# The small-tip-angle approximation

## Premises and conventions

I want the transverse magnetisation left by a shaped radio-frequency pulse of duration $T$, as a function of resonance offset, together with a bound on the error of treating the response as linear. I work from four premises.

1. The spins are uncoupled, stationary and free of relaxation, with gyromagnetic ratio $\gamma>0$. The magnetisation at each position then obeys the Bloch equation $\dot{\mathbf M}=\gamma\,\mathbf M\times\mathbf B$.
2. The longitudinal field is $B_z=B_0+Gz$, with a gradient $G$ that is constant during the pulse.
3. The transverse field is uniform and circularly polarised, $B_x+iB_y=B_1(t)\,e^{-i\omega_0t}$ with $\omega_0=\gamma B_0$. The envelope $B_1(t)$ may be complex, is bounded and piecewise continuous, and vanishes outside $0\le t\le T$.
4. At $t=0$ the magnetisation is $M_0$ along $+z$.

I write $M_+=M_x+iM_y$ and $B_+=B_x+iB_y$, and a star denotes the complex conjugate. The nutation frequency is $\omega_1(t)=\gamma B_1(t)$ and the offset is $\Omega=\gamma Gz$. Both are angular frequencies, and angles are in radians unless marked as degrees.

## Equations of motion in the rotating frame

The transverse components of the cross product are $M_yB_z-M_zB_y$ and $M_zB_x-M_xB_z$, and the longitudinal one is $M_xB_y-M_yB_x$. Adding $i$ times the second to the first, and writing the third as an imaginary part, I get

$$\dot M_+=-i\gamma B_zM_++i\gamma M_zB_+,\qquad \dot M_z=\gamma\,\mathrm{Im}\,(M_+^*B_+).$$

I pass to the frame that turns with the radio-frequency field and divide by $M_0$, defining

$$m=\frac{M_+}{M_0}\,e^{i\omega_0t},\qquad n=\frac{M_z}{M_0}.$$

The real and imaginary parts of $m$ are the rotating-frame components $m_x$ and $m_y$. Differentiating the exponential produces a term $+i\omega_0m$, which cancels the $B_0$ part of the precession. In the product $M_+^*B_+$ the two carrier factors cancel each other. What remains is

$$\dot m=-i\Omega m+i\omega_1n,\qquad \dot n=\mathrm{Im}\,(m^*\omega_1),\tag{1}$$

with $m(0)=0$ and $n(0)=1$. In this convention free precession multiplies $m$ by $e^{-i\Omega t}$, and a real positive $\omega_1$ tips the magnetisation from $+z$ towards $+y$.

From (1), $d|m|^2/dt=2\,\mathrm{Re}\,(m^*\dot m)=-2n\,\mathrm{Im}\,(m^*\omega_1)$, which is the negative of $d(n^2)/dt$. Hence

$$|m|^2+n^2=1\tag{2}$$

throughout the pulse.

For later comparison I solve (1) on resonance, $\Omega=0$, with a real envelope. With $\varphi(t)=\int_0^t\omega_1\,dt'$, substitution shows that

$$m=i\sin\varphi,\qquad n=\cos\varphi\tag{3}$$

satisfies both equations and the initial condition. I call $\theta=\varphi(T)$ the flip angle of the pulse.

## Linearisation

I remove the free precession with an integrating factor. For $\tilde m=m\,e^{i\Omega t}$ the first equation of (1) becomes $\dot{\tilde m}=i\omega_1n\,e^{i\Omega t}$. Integrating from $0$ to $t$ and multiplying by $e^{-i\Omega t}$ gives

$$m(t)=i\int_0^t\omega_1(t')\,n(t')\,e^{-i\Omega(t-t')}\,dt'.\tag{4}$$

Equation (4) follows from the four premises without approximation. It is nonlinear in the envelope because $n$ itself depends on $\omega_1$.

The small-tip-angle approximation consists in replacing $n(t')$ under the integral by its initial value $1$, that is, $M_z$ by $M_0$. I call the result $m_1$:

$$m_1(t)=i\int_0^t\omega_1(t')\,e^{-i\Omega(t-t')}\,dt'.\tag{5}$$

At the end of the pulse the rotating-frame transverse magnetisation is therefore

$$\boxed{\,M_+^{\mathrm{rot}}(\Omega,T)\approx iM_0\int_0^T\omega_1(t)\,e^{-i\Omega(T-t)}\,dt\,}$$

Each interval $dt$ creates a transverse increment $iM_0\,\omega_1\,dt$, which then precesses freely for the remaining time $T-t$, and the increments add.

## A bound on the error

To control the replacement I need to know how far $n$ can fall. I define the accumulated absolute area of the envelope,

$$A(t)=\int_0^t|\omega_1(t')|\,dt',$$

write $A$ without an argument for $A(T)$, and add the premise $A\le\pi$.

By (2), the point $(\mathrm{Re}\,\tilde m,\ \mathrm{Im}\,\tilde m,\ n)$ moves on the unit sphere, starting at the north pole. Its squared speed is

$$|\dot{\tilde m}|^2+\dot n^2=|\omega_1|^2n^2+\left[\mathrm{Im}\,(m^*\omega_1)\right]^2\le|\omega_1|^2\left(n^2+|m|^2\right)=|\omega_1|^2.$$

The path traced up to time $t$ is thus no longer than $A(t)$. The polar angle of the point is its shortest distance from the pole along the sphere, so that angle cannot exceed $A(t)$ either. Since the cosine decreases between $0$ and $\pi$,

$$0\le 1-n(t)\le 1-\cos A(t).\tag{6}$$

I now subtract (5) from (4). The phase factor has unit modulus, and $|\omega_1|\,dt'=dA(t')$ lets me use the area as the integration variable:

$$|m(t)-m_1(t)|\le\int_0^t|\omega_1|\,(1-n)\,dt'\le\int_0^{A(t)}(1-\cos y)\,dy=A(t)-\sin A(t).\tag{7}$$

At the end of the pulse the error is at most $A-\sin A\le A^3/6$, in units of $M_0$. The offset does not appear in this bound, so it holds at every $\Omega$. For a real non-negative envelope on resonance, (3) gives $m=i\sin A$ while (5) gives $m_1=iA$, so the bound is attained and cannot be lowered without more information than $A$.

The range of validity is now explicit. Under premises 1 to 4 and $A\le\pi$, the linear result is correct to within $\varepsilon M_0$ whenever $A\le(6\varepsilon)^{1/3}$. The parameter in this condition is the absolute area, which exceeds $|\theta|$ when a real envelope has lobes of both signs.

## The cubic correction

One more iteration gives the leading part of the error as a computable integral. Differentiating (5) gives $\dot m_1=-i\Omega m_1+i\omega_1$, and therefore

$$\frac{d}{dt}\,\frac{|m_1|^2}{2}=-\mathrm{Im}\,(m_1^*\omega_1).$$

I add this to the second equation of (1) and integrate from $0$ to $t$:

$$n-1+\tfrac12|m_1|^2=\int_0^t\mathrm{Im}\left[(m-m_1)^*\omega_1\right]dt'.$$

By (7), the modulus of the right side is at most

$$\int_0^{A(t)}(y-\sin y)\,dy=\tfrac12A(t)^2-1+\cos A(t).$$

Inserting $n\approx1-\tfrac12|m_1|^2$ into (4) adds to $m_1$ a term cubic in the envelope,

$$m_3(T)=-\frac i2\int_0^T\omega_1(t)\,|m_1(t)|^2\,e^{-i\Omega(T-t)}\,dt.\tag{8}$$

The part of $n$ that I dropped is bounded by the preceding expression, so a last integration over the area gives

$$|m(T)-m_1(T)-m_3(T)|\le\int_0^A\left(\tfrac12y^2-1+\cos y\right)dy=\frac{A^3}{6}-A+\sin A.\tag{9}$$

On resonance with a real envelope, $|m_1|^2=\varphi^2$ and $\omega_1\,dt=d\varphi$, so (8) equals $-i\theta^3/6$. This is the cubic term of $i\sin\theta$, as (3) requires.

## The profile as a Fourier transform

I measure time from the middle of the pulse, $s=t-T/2$, so that $T-t=T/2-s$. The factor that does not depend on $s$ leaves the integral (5):

$$m_1(T)=i\,e^{-i\Omega T/2}\,W(\Omega),\qquad W(\Omega)=\int_{-T/2}^{T/2}\omega_1(T/2+s)\,e^{i\Omega s}\,ds.\tag{10}$$

The excitation profile $W$ is the Fourier transform of the centred envelope, and for a real envelope $W(0)=\theta$. If the envelope, continued by zero outside the pulse, is continuous and piecewise smooth, the Fourier inversion theorem gives

$$\omega_1(T/2+s)=\frac1{2\pi}\int_{-\infty}^{\infty}W(\Omega)\,e^{-i\Omega s}\,d\Omega.\tag{11}$$

### Linear phase of a symmetric pulse

Suppose that $\omega_1(T/2-s)=\omega_1(T/2+s)^*$, a condition that includes every real envelope symmetric about its midpoint. Conjugating the integral for $W$ and substituting $s\to-s$ returns the same integral, so $W$ is real. The phase of $m_1(T)$ is then

$$\arg m_1(T)=\frac\pi2-\frac{\Omega T}{2},\tag{12}$$

with an additional $\pi$ wherever $W$ is negative. In the linear approximation the symmetric pulse thus leaves the same state as an instantaneous excitation $iW(\Omega)$ at its midpoint, followed by free precession for $T/2$.

A phase linear in $\Omega$ is linear in $z$, so a gradient can remove it. I switch the gradient instantaneously to $-G$ at the end of the pulse and hold it for $T/2$. During this interval (1) reads $\dot m=+i\Omega m$, which multiplies $m$ by $e^{i\Omega T/2}$. Marking the refocused values with a superscript $\mathrm r$, I obtain from (10) and (8)

$$m_1^{\mathrm r}=iW(\Omega),\qquad m_3^{\mathrm r}=-\frac i2\int_{-T/2}^{T/2}\omega_1(T/2+s)\,|m_1(T/2+s)|^2\,e^{i\Omega s}\,ds.\tag{13}$$

The linear term now lies along the $y$ axis at every position. The weight $|m_1|^2$ need not be even in $s$, so the cubic term can have an $x$ component. The refocusing factor has unit modulus and leaves the bounds (7) and (9) unchanged.

### Sidebands of a DANTE train

I take a DANTE train to be $K\ge2$ identical subpulses of shape $p$ and duration $t_p$, whose centres are spaced by $\tau\ge t_p$. The total duration is $T=(K-1)\tau+t_p$, and

$$\omega_1(T/2+s)=\sum_{k=0}^{K-1}p(s-s_k),\qquad s_k=\left(k-\frac{K-1}{2}\right)\tau.$$

Shifting the integration variable by $s_k$ in each term of (10) factorises the profile into $W=P(\Omega)D(\Omega)$, where $P(\Omega)=\int p(s)\,e^{i\Omega s}\,ds$ is the transform of one subpulse. The second factor is a geometric sum:

$$D(\Omega)=\sum_{k=0}^{K-1}e^{i\Omega s_k}=e^{-i(K-1)\Omega\tau/2}\,\frac{1-e^{iK\Omega\tau}}{1-e^{i\Omega\tau}}=\frac{\sin(K\Omega\tau/2)}{\sin(\Omega\tau/2)}.\tag{14}$$

A sum of $K$ unit phasors has its greatest modulus, $K$, when they are all aligned. That requires $\Omega\tau$ to be a multiple of $2\pi$:

$$\frac{\Omega_l}{2\pi}=\frac l\tau,\qquad D(\Omega_l)=(-1)^{l(K-1)}K,\qquad l=0,\pm1,\pm2,\dots\tag{15}$$

In linear order the train therefore excites a centre band and sidebands at multiples of $1/\tau$ in ordinary frequency, with amplitude $|W(\Omega_l)|=K|P(\Omega_l)|$, wherever the subpulse transform $P(\Omega_l)$ does not vanish. The nearest zeros of the numerator in (14) lie $1/(K\tau)$ to either side of each band.

For rectangular subpulses of flip angle $\beta>0$, direct integration gives $P=\beta\sin(\Omega t_p/2)/(\Omega t_p/2)$, so the amplitude at sideband $l$ is

$$|W(\Omega_l)|=K\beta\left|\frac{\sin(\pi lt_p/\tau)}{\pi lt_p/\tau}\right|.$$

At fixed $l$ this tends to the centre-band value $K\beta$ as $t_p/\tau\to0$. The area entering (7) is $A=K\beta$, that of the whole train.

## The truncated sinc pulse

To select a slice of thickness $d$ centred on $z=0$, I ask for a profile that is constant for $|\Omega|<a$ and zero outside, where $a=\gamma Gd/2$ and $G>0$. The inverse transform of this rectangle is proportional to $\int_{-a}^{a}e^{-i\Omega s}\,d\Omega=2\sin(as)/s$. I cut this function off at its $N$th zero on each side:

$$\omega_1(T/2+s)=\omega_p\,\frac{\sin as}{as},\qquad |s|\le\frac T2,\qquad T=\frac{2N\pi}{a}.\tag{16}$$

The envelope is real and even in $s$, so the sine part of $e^{i\Omega s}$ drops out of (10). I use $2\sin as\cos\Omega s=\sin(a+\Omega)s+\sin(a-\Omega)s$ and the sine integral $\mathrm{Si}(y)=\int_0^y(\sin v/v)\,dv$ to find

$$W(\Omega)=\frac{\omega_p}{a}\left[\mathrm{Si}\!\left(\frac{(a+\Omega)T}{2}\right)+\mathrm{Si}\!\left(\frac{(a-\Omega)T}{2}\right)\right].$$

The condition $W(0)=\theta$ fixes the peak amplitude. With $\xi=\Omega/a=2z/d$,

$$\omega_p=\frac{\theta a}{2\,\mathrm{Si}(N\pi)},\qquad W=\theta\,\frac{\mathrm{Si}\big(N\pi(1+\xi)\big)+\mathrm{Si}\big(N\pi(1-\xi)\big)}{2\,\mathrm{Si}(N\pi)}.\tag{17}$$

Since $\mathrm{Si}$ is odd and tends to $\pi/2$ at large positive argument, the limit $N\to\infty$ gives $\theta$ inside the slice, $\theta/2$ at its edges and zero outside. Adding the moduli of the lobe areas gives, for $\theta>0$,

$$A=\frac{\theta}{\mathrm{Si}(N\pi)}\sum_{j=1}^{N}\big|\mathrm{Si}(j\pi)-\mathrm{Si}\big((j-1)\pi\big)\big|.\tag{18}$$

For a uniform sample unbounded in $z$, the net transverse magnetisation follows from (11) with $dz=d\Omega/(\gamma G)$. Before refocusing, the integral of (10) over $\Omega$ is (11) evaluated at $s=T/2$, where the envelope vanishes. After refocusing it is (11) at $s=0$, where the envelope equals $\omega_p$. Thus

$$\int m_1(T)\,dz=0,\qquad \int m_1^{\mathrm r}\,dz=\frac{2\pi i\,\omega_p}{\gamma G}=\frac{i\pi\theta d}{2\,\mathrm{Si}(N\pi)}.\tag{19}$$

In linear order, the reversed gradient turns a vanishing net magnetisation into a finite one.

## Numerical illustration: a slice of water in sandstone

I select a slice of thickness 1 mm with a flip angle of 30° in a gradient of 50 mT/m. I model the pore water as a uniform distribution of protons obeying premises 1 to 4, with no field offset from the grains. I assume $\gamma/2\pi$ = 42.6 MHz/T and a truncation at an assumed $N$ = 3 zeros on each side. The numbers that follow belong to this model.

The slice spans a bandwidth $a/\pi=\gamma Gd/2\pi$ of 2.13 kHz, and (16) gives a duration of 2.82 ms. From (17) the peak nutation frequency $\omega_p/2\pi$ is 166 Hz, corresponding to a rotating field of 3.91 µT.

By (12), the phase changes between the two faces of the slice by $aT=2N\pi$, which is 3 full turns. The reversed gradient removes this winding in 1.41 ms. According to (19), the net linear magnetisation then equals that of a fully tipped layer 0.491 mm thick.

The absolute area (18) is 0.795 rad, larger than the flip angle of 0.524 rad and below $\pi$, so both error bounds apply. Equation (7) limits the error of the linear profile to 0.081 $M_0$ at every position. Equation (9) limits the error remaining after the cubic correction to 0.0026 $M_0$.

I evaluate the linear profile from (17) and the cubic term of (13) by quadrature. The table lists the refocused components in units of $M_0$; the linear value of $m_x$ is zero at every position.

| $z$ (mm) | $m_y=W$, linear | $m_y$, with cubic term | $m_x$, with cubic term |
|---|---|---|---|
| 0 | 0.524 | 0.500 | 0 |
| 0.25 | 0.496 | 0.475 | 0.003 |
| 0.50 | 0.237 | 0.226 | 0.008 |
| 0.75 | -0.006 | -0.006 | 0 |
| 1.00 | -0.011 | -0.011 | 0 |

At the centre, the full solution (3) is $\sin\theta$ = 0.500, which the linear value exceeds by 4.7 %. At the slice edge, $z=d/2$, the cubic $x$ component of 0.0080 is larger than the remainder bound (9), so the full solution departs there from the linear phase (12). Adding the remainder bound to the largest $|m_3^{\mathrm r}|$ in the table, I find that the Fourier transform of the envelope gives the transverse magnetisation at all five positions to within 0.027 $M_0$.

I compare the linear profile (17) with the five tabulated values of $m_y$ that include the cubic term, and with the limits $W\pm(A-\sin A)$ that (7) sets on the full solution, for $\theta$ = 30°, $N$ = 3 and $d$ = 1 mm. Truncating the sinc leaves ripples on both sides of the slice edge and spreads the edge over a finite width. The corrected values lie slightly below the linear curve inside the slice and almost on it outside, in every case well within the limits.

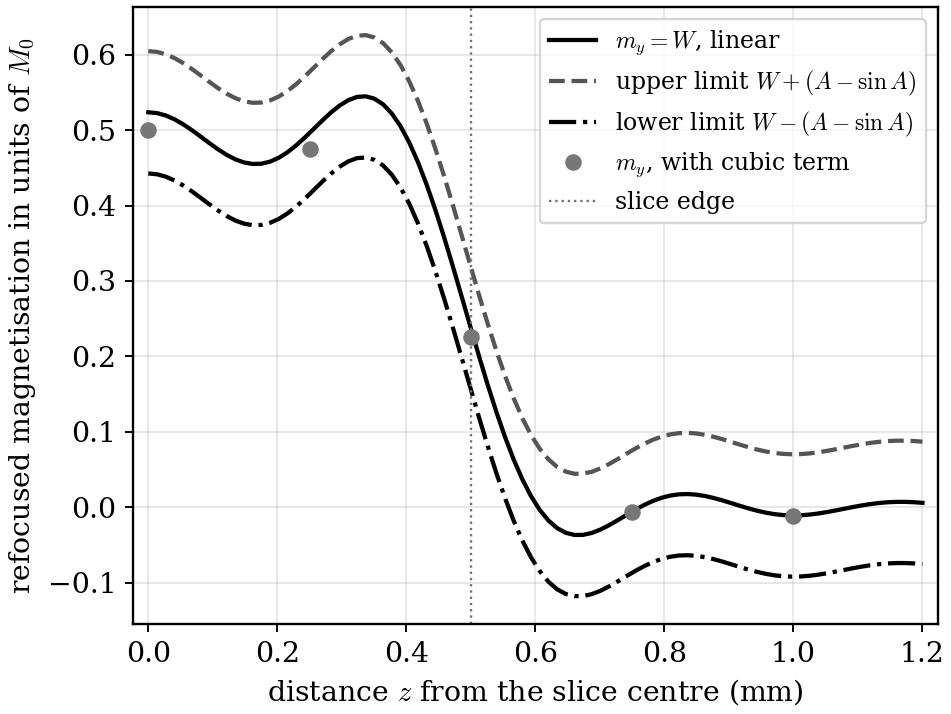

